# Does the linear-method step depend on the number of non-interacting molecules?

## Question

I am optimising a variational Monte Carlo trial function with the linear method. As a test I take $M$ identical H₂ molecules, so far apart that they do not interact, and give each of them one configuration coefficient. The trial function is a product over molecules and its energy is a sum, so I expected each coefficient to receive the same update as it would for a single molecule.

On the other hand, the method diagonalises one matrix for the whole system, and I do not see why the eigenvector should respect the product form. Does the step depend on $M$, even without sampling noise? If so, how does it scale, does a Newton step behave in the same way, and do repeated steps still reach the right minimum?

## Answer

The step does depend on $M$. Let $h$ be the coupling between the two configurations of one fragment, $D$ their energy gap and $E_0$ the starting energy of the whole system. The lowest eigenvalue of the linear method and the step in each coefficient are

$$E_{\rm lin}-E_0=\frac D2-\sqrt{\frac{D^2}{4}+Mh^2},\qquad p_{\rm lin}=-\frac{h}{D+E_0-E_{\rm lin}}.$$

The difference $E_0-E_{\rm lin}$ acts as an automatic level shift. For $Mh^2\gg D^2/4$ it grows as $\sqrt M$, and the step falls as $M^{-1/2}$. The Newton step $-h/D$ lacks the shift and is independent of $M$. Repeated linear-method steps reach the right minimum, but the number needed grows at least as fast as $\sqrt M$. The derivation follows.

### Premises

**P1. Independent fragments.** The Hamiltonian is a sum $\hat H=\sum_{k=1}^M\hat H_k$ of identical terms, each acting on one fragment. The functions of each fragment vanish outside its own region, and the regions are disjoint. Terms that exchange electrons between regions then drop out of every matrix element, so the antisymmetrised product of fragment functions can be replaced by the plain product.

**P2. One coefficient per fragment.** Fragment $i$ is in the state $|0\rangle+p_i|1\rangle$, where $|0\rangle$ and $|1\rangle$ are real and orthonormal and $p_i$ is real. The derivative with respect to $p_i$ is $|1\rangle$, which is normalised and orthogonal to the starting state. The matrix elements of one fragment are

$$\langle0|\hat H_i|0\rangle=e_0,\qquad \langle0|\hat H_i|1\rangle=h,\qquad \langle1|\hat H_i|1\rangle=e_0+D.$$

I take $D>0$ and $h\ne0$. Reversing the sign of $|1\rangle$ reverses the signs of both $h$ and $p_i$ and changes no energy.

**P3. Product trial function.** The trial function is

$$\Psi(\mathbf p)=\bigotimes_{i=1}^M\big(|0\rangle+p_i|1\rangle\big).$$

The optimisation starts at $\mathbf p=0$, where the function is $\Psi_0$ and the energy is $E_0=Me_0$. The step in $p_i$ therefore equals its new value.

**P4. The linear method.** Form the derivatives $\Psi_i=\partial\Psi/\partial p_i$ at the starting point, taken orthogonal to $\Psi_0$. In the basis $\Psi_0,\Psi_1,\dots,\Psi_M$ solve

$$\sum_{\nu=0}^M H_{\mu\nu}c_\nu=E\sum_{\nu=0}^M S_{\mu\nu}c_\nu ,$$

with $H_{\mu\nu}=\langle\Psi_\mu|\hat H|\Psi_\nu\rangle$ and $S_{\mu\nu}=\langle\Psi_\mu|\Psi_\nu\rangle$. Call the lowest eigenvalue $E_{\rm lin}$, and take the step $p_i=c_i/c_0$ from its eigenvector. No shift is added by hand, and the step is not rescaled afterwards.

**P5. No sampling noise.** In variational Monte Carlo, $S_{\mu\nu}$ is the mean of $(\Psi_\mu/\Psi_0)(\Psi_\nu/\Psi_0)$ and $H_{\mu\nu}$ is the mean of $(\Psi_\mu/\Psi_0)(\hat H\Psi_\nu/\Psi_0)$ over the density $\Psi_0^2$. I use the expectation values of these estimators, which are the integrals in P4.

I call a step *size consistent* if the change in one fragment's coefficient is independent of the number of other, non-interacting fragments. The results below hold under P1 to P5 for every integer $M\ge1$.

### 1. The energy to be minimised

Between two product states, the matrix element of $\hat H_k$ is its element on fragment $k$ multiplied by the overlaps on all other fragments. In the ratio $\langle\Psi|\hat H_k|\Psi\rangle/\langle\Psi|\Psi\rangle$ those other overlaps cancel, leaving

$$\frac{e_0+2hp_k+(e_0+D)p_k^2}{1+p_k^2}=e_0+\frac{2hp_k+Dp_k^2}{1+p_k^2}.$$

Summing over $k$ gives the variational energy

$$E(\mathbf p)=E_0+\sum_{i=1}^M f(p_i),\qquad f(p)=\frac{2hp+Dp^2}{1+p^2}.\tag{1}$$

Each term contains one coefficient, so each can be minimised separately. The function $f$ is the Rayleigh quotient, for the vector $(1,p)$, of the $2\times2$ matrix with diagonal elements $0$ and $D$ and off-diagonal element $h$. Its minimum $f_*$ is the lower eigenvalue of that matrix, the negative root of $f_*(f_*-D)=h^2$. The second row of the eigenvalue equation, $h+(D-f_*)p_*=0$, gives the minimising coefficient:

$$f_*=\frac D2-\sqrt{\frac{D^2}{4}+h^2},\qquad p_*=-\frac{h}{D-f_*}.\tag{2}$$

The best coefficient $p_*$ is independent of $M$, and the best energy $E_0+Mf_*$ is proportional to $M$. Your expectation is thus correct for the trial function and for its minimum. Any dependence of the step on $M$ must come from the rule that generates the step.

### 2. The matrices of the linear method

By P3, $\Psi_0$ has every fragment in $|0\rangle$, and $\Psi_i$ has fragment $i$ in $|1\rangle$ and the rest in $|0\rangle$. Two different basis functions differ on at least one fragment, where they contribute the factor $\langle0|1\rangle=0$. Each is normalised. Hence $S$ is the unit matrix, and the orthogonality required in P4 already holds.

The Hamiltonian has four kinds of element.

- In $H_{00}$ each fragment contributes $e_0$, so $H_{00}=E_0$.
- In $H_{0i}$ the terms with $k\ne i$ contain the vanishing overlap on fragment $i$. The term $k=i$ gives $H_{0i}=H_{i0}=h$.
- In $H_{ii}$ fragment $i$ contributes $e_0+D$ and each other fragment contributes $e_0$, so $H_{ii}=E_0+D$.
- In $H_{ij}$ with $i\ne j$, both nonzero, the two states differ on two fragments. Each $\hat H_k$ acts on at most one of them, so a vanishing overlap remains and $H_{ij}=0$.

With $\mathbb 1$ the unit matrix of order $M+1$,

$$H-E_0\mathbb 1=\begin{pmatrix}0&h&h&\cdots&h\\ h&D&0&\cdots&0\\ h&0&D&\cdots&0\\ \vdots&\vdots&\vdots&\ddots&\vdots\\ h&0&0&\cdots&D\end{pmatrix}.\tag{3}$$

No element connects one fragment's derivative with another's, but all $M$ derivatives couple to the same state $\Psi_0$.

### 3. The eigenvalue and the step

Write $\varepsilon=E-E_0$. The first row of (3) and the remaining rows give, respectively,

$$h\sum_{i=1}^M c_i=\varepsilon c_0,\qquad hc_0+(D-\varepsilon)c_i=0.\tag{4}$$

Suppose first that $\varepsilon=D$. Since $h\ne0$, the second equation forces $c_0=0$, and the first then requires $\sum_i c_i=0$. This leaves $M-1$ independent eigenvectors with eigenvalue $D$.

If instead $\varepsilon\ne D$, the second equation gives

$$c_i=-\frac{h\,c_0}{D-\varepsilon}.\tag{5}$$

All the $c_i$ are equal, and $c_0\neq0$ because otherwise the whole vector would vanish. Insert (5) into the first equation of (4) and divide by $c_0$:

$$\varepsilon=-\frac{Mh^2}{D-\varepsilon}\quad\Longleftrightarrow\quad \varepsilon^2-D\varepsilon-Mh^2=0.\tag{6}$$

The two roots of (6) complete the list of $M+1$ eigenvalues. Their product is $-Mh^2<0$, so one is positive and one is negative. The negative root lies below the positive root and below $D$, and it is therefore the lowest eigenvalue:

$$\boxed{E_{\rm lin}-E_0=\frac D2-\sqrt{\frac{D^2}{4}+Mh^2}}\tag{7}$$

By (5), the step $c_i/c_0$ is the same for every fragment:

$$\boxed{p_{\rm lin}=-\frac{h}{D+E_0-E_{\rm lin}}=-\frac{h}{D/2+\sqrt{D^2/4+Mh^2}}}\tag{8}$$

For $M=1$, equations (7) and (8) reduce to (2), so the linear method minimises the energy of a single fragment in one step. The denominator of (8) increases strictly with $M$. For every $M>1$ the step therefore has the sign of $p_*$ and a smaller magnitude. It is not size consistent.

### 4. Comparison with the Newton step

Expand $f$ from (1), using $1/(1+p^2)=1-p^2+O(p^4)$:

$$f(p)=2hp+Dp^2-2hp^3+O(p^4).\tag{9}$$

At the starting point the gradient of the energy is $g_i=2h$. The Hessian is $K_{ij}=2D\,\delta_{ij}$, with no mixed derivatives because (1) is a sum. It is positive definite since $D>0$. The Newton step minimises the quadratic part of the energy, so it solves $K\mathbf p=-\mathbf g$:

$$\boxed{p_{\rm N}=-\frac hD}\tag{10}$$

This step contains no $M$ and is size consistent. It differs from the minimiser: since $f_*<0$, equation (2) gives $|p_{\rm N}|>|p_*|$, with the same overshoot for every $M$.

Now define the positive energy

$$a=E_0-E_{\rm lin}=\sqrt{\frac{D^2}{4}+Mh^2}-\frac D2,\qquad a(a+D)=Mh^2,\tag{11}$$

where the second relation is (6) with $\varepsilon=-a$. Equation (8) reads $(2D+2a)\,p_{\rm lin}=-2h$, or

$$(K+2a\,\mathbb 1)\,\mathbf p_{\rm lin}=-\mathbf g,$$

with the unit matrix now of order $M$. The linear-method step is thus a Newton step in which every gap $D$ has been raised to $D+a$. This is the automatic level shift. It equals the energy lowering of the *whole* system in the linear space, yet it is added to the gap of *each* fragment. Removing it turns (8) into (10).

### 5. Scaling with the number of fragments

Introduce the crossover size

$$M_c=\frac{D^2}{4h^2}.$$

Taking $D/2$ out of the square roots in (8) and (11) gives

$$a=\frac D2\left(\sqrt{1+\frac{M}{M_c}}-1\right),\qquad \frac{p_{\rm lin}}{p_{\rm N}}=\frac{2}{1+\sqrt{1+M/M_c}}.\tag{12}$$

The ratio of the two steps depends on the single variable $M/M_c$. It equals one half when the square root equals 3, that is, at $M=8M_c$.

For $M\ll M_c$, expanding the square root to first order gives

$$a\simeq\frac{Mh^2}{D},\qquad \frac{p_{\rm lin}}{p_{\rm N}}\simeq1-\frac{M}{4M_c}.$$

In this range the shift is proportional to $M$ and small compared with $D$.

For $M\gg M_c$, write the square root in (11) as $|h|\sqrt M\,\sqrt{1+M_c/M}$ and expand in $M_c/M$. At fixed $h$ and $D$,

$$a=|h|\sqrt M-\frac D2+O(M^{-1/2}),\tag{13}$$

$$p_{\rm lin}=-\frac{\operatorname{sgn}h}{\sqrt M}\left[1-\frac{D}{2|h|\sqrt M}+O(M^{-1})\right].\tag{14}$$

The shift grows as $\sqrt M$ and the step falls as $M^{-1/2}$. The leading term of the step has lost all dependence on $D$ and on the magnitude of $h$.

The plot below shows the ratio (12) against $M/M_c$ on logarithmic axes, where one curve serves for all $h$ and $D$. The linear-method step stays close to the Newton step for $M\ll M_c$ and has dropped to half of it at $M=8M_c$. For larger $M$ the ratio approaches, from below, the line $2\sqrt{M_c/M}$ given by the leading term of (14).

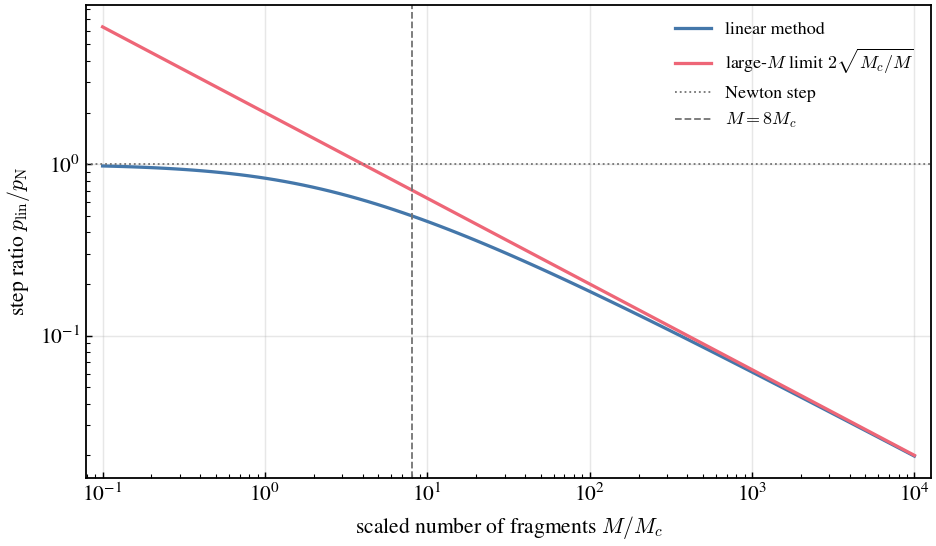

There is also a bound that holds at every $M$. Square (8) and use $Mh^2=a(a+D)$:

$$\sum_{i=1}^M p_i^2=Mp_{\rm lin}^2=\frac{Mh^2}{(D+a)^2}=\frac{a}{D+a}<1.\tag{15}$$

The full step vector is shorter than 1 however many fragments there are, whereas the minimum lies at the distance $\sqrt M\,|p_*|$ from the starting point.

### 6. Where the dependence comes from

By the Rayleigh–Ritz principle, the eigenvector of section 3 minimises the energy of the linearised function $\Psi_0+\sum_ip_i\Psi_i$. From (3), that energy is

$$E_{\rm L}(\mathbf p)=E_0+\frac{\sum_i\,(2hp_i+Dp_i^2)}{1+\sum_j p_j^2}.\tag{16}$$

In (1) each fragment has its own normalisation $1+p_i^2$. In (16) all fragments share one denominator. The two energies agree through second order in $\mathbf p$, and their difference begins with

$$E_{\rm L}-E=-2h\sum_{i\ne j}p_i\,p_j^2+\dots,$$

a third-order term that couples fragments which do not interact.

To see the shift arise, multiply (16) by its denominator, differentiate with respect to $p_i$, and set $\partial E_{\rm L}/\partial p_i=0$. The result is

$$2p_i\,(E_{\rm L}-E_0)=2h+2Dp_i .$$

At the minimum, where $E_{\rm L}=E_{\rm lin}$, this is equation (8). The left side, which supplies the shift, comes from the derivative of the shared denominator.

The denominators differ because linearisation discards the terms of the product in which two or more fragments are in $|1\rangle$. With all coefficients equal to $p$, the product has squared norm $(1+p^2)^M$, and the part retained has squared norm $1+Mp^2$. The weight of the optimal product state within the linear space is therefore

$$W=\frac{1+Mp_*^2}{(1+p_*^2)^M},\tag{17}$$

which tends to zero as $M$ grows.

### 7. The energy gained by one step

The updated trial function is the product of P3 with $p_i=p_{\rm lin}$. Its energy has to be found from (1), since $E_{\rm lin}$ belongs to the linearised function.

From (8), $h=-(D+a)p_{\rm lin}$, so the numerator of $f$ is $-(D+2a)p_{\rm lin}^2$. From (15), $p_{\rm lin}^2=a/[M(D+a)]$. Together these give

$$\Delta E_{\rm lin}=Mf(p_{\rm lin})=-a\,\frac{D+2a}{D+a+a/M}.\tag{18}$$

This change is negative, so the step lowers the energy. It equals $-a$ for $M=1$. For large $M$ the fraction in (18) tends to 2, and (13) gives $\Delta E_{\rm lin}\simeq-2|h|\sqrt M$.

The available lowering is $M|f_*|$. The share of it obtained in one step is

$$\eta_{\rm lin}=\frac{\Delta E_{\rm lin}}{Mf_*}\simeq\frac{2|h|}{|f_*|\sqrt M}\qquad(M\to\infty),\tag{19}$$

which tends to zero. For the Newton step, inserting (10) into (1) gives

$$\Delta E_{\rm N}=-M\,\frac{h^2D}{D^2+h^2},\qquad \eta_{\rm N}=\frac{h^2D}{(D^2+h^2)\,|f_*|}.\tag{20}$$

The Newton step lowers the energy in proportion to $M$, and its share is independent of $M$.

### 8. Repeated steps

To iterate, I adopt the following convention. After each step the normalised fragment state becomes the new $|0\rangle$, and its orthogonal partner in the same two-dimensional space becomes the new $|1\rangle$.

Let $|-\rangle$ and $|+\rangle$ be the lower and upper eigenvectors of the fragment Hamiltonian within that space. Their energies differ by $G=\sqrt{D^2+4h^2}$, which is unaffected by the change of basis. With suitable signs for these vectors,

$$|0\rangle=\cos\delta\,|-\rangle+\sin\delta\,|+\rangle,\qquad |1\rangle=-\sin\delta\,|-\rangle+\cos\delta\,|+\rangle .$$

The angle $\delta$ measures the error of the current state. Taking matrix elements gives $h=\tfrac12G\sin2\delta$ and $D=G\cos2\delta$, so the condition $D>0$ means $|\delta|<\pi/4$. With $t=\tan2\delta=2h/D$, we have $p_{\rm N}=-t/2$ and $M_c=1/t^2$.

By the angle-addition formulas, the normalised state proportional to $|0\rangle+p|1\rangle$ has the angle $\delta+\arctan p$. Equation (12) then gives the iteration

$$\delta_{n+1}=\delta_n-\arctan\frac{t_n}{1+\sqrt{1+Mt_n^2}},\qquad t_n=\tan2\delta_n .\tag{21}$$

For $M=1$ the fraction equals $\tan\delta_n$ by the half-angle formula, and the error vanishes after one step. For $M>1$ the fraction has the sign of $\delta_n$ and a magnitude below $\tan|\delta_n|$. The error then keeps its sign and decreases in magnitude, so $D$ stays positive and the argument repeats.

A bounded monotonic sequence converges. Since the map (21) is continuous, the limit is a fixed point, which requires $t=0$ and hence $\delta=0$. The iteration therefore reaches the correct minimum for every $M$.

The number of steps does depend on $M$. By (15) and $|\arctan p|\le|p|$, each step changes $\delta$ by less than $M^{-1/2}$. After $n$ steps the error has fallen by less than $n/\sqrt M$, so halving the initial error requires

$$n>\tfrac12\,|\delta_0|\sqrt M .\tag{22}$$

The Newton iteration, $\delta_{n+1}=\delta_n-\arctan(t_n/2)$, produces the same sequence of errors for every $M$.

### 9. Numerical illustration: distant H₂ molecules

Describe each molecule by two singlet configurations built from fixed, real, orthonormal orbitals. In $|0\rangle$ both electrons occupy the bonding orbital $\sigma_g$, and in $|1\rangle$ both occupy the antibonding orbital $\sigma_u$. The coefficient of $\sigma_u^2$ is the parameter $p_i$.

Take an assumed coupling $h$ = 5 eV and an assumed gap $D$ = 40 eV. These are round parameters of a two-configuration model, and the numbers below are results for that model.

Equation (2) gives the best coefficient $p_*$ = −0.1231 and the energy change $f_*$ = −0.6155 eV per molecule. The Newton step is $p_{\rm N}$ = −0.1250, and by (20) it obtains the share $\eta_{\rm N}$ = 0.99977 of the available lowering at every $M$. The crossover size is $M_c$ = 16, so the linear-method step has dropped to half the Newton step at 128 molecules.

Equations (8), (11), (12) and (18) give the following values for the first linear-method step.

| $M$ | Shift $a$ (eV) | Step $p_{\rm lin}$ | $p_{\rm lin}/p_{\rm N}$ | Length $\sqrt M\,\lvert p_{\rm lin}\rvert$ | Share $\eta_{\rm lin}$ |
|---|---|---|---|---|---|
| 1 | 0.616 | −0.123 | 0.985 | 0.123 | 1 |
| 10 | 5.50 | −0.110 | 0.879 | 0.348 | 0.989 |
| 100 | 33.9 | −0.0677 | 0.542 | 0.677 | 0.798 |
| 1000 | 139 | −0.0279 | 0.223 | 0.881 | 0.402 |
| 10000 | 480 | −0.00961 | 0.0769 | 0.961 | 0.150 |

The length of the step vector approaches 1 from below, as (14) and (15) require. The weight (17) of the optimal product state in the linear space is 0.559 for 100 molecules and 4.74 × 10⁻⁶ for 1000 molecules.

For 10000 molecules the shift is 12.0 times the gap of one molecule. The initial error angle is $\delta_0$ = 0.122 rad, and the right side of (22) is 6.12, so at least seven steps are needed to halve the error. Iterating (21) gives $\delta_6$ = 0.0655 rad and $\delta_7$ = 0.0562 rad, so the seventh step is the first to do so. A single Newton step from the same starting point leaves an error of magnitude 0.00187 rad, for one molecule and for 10000 alike.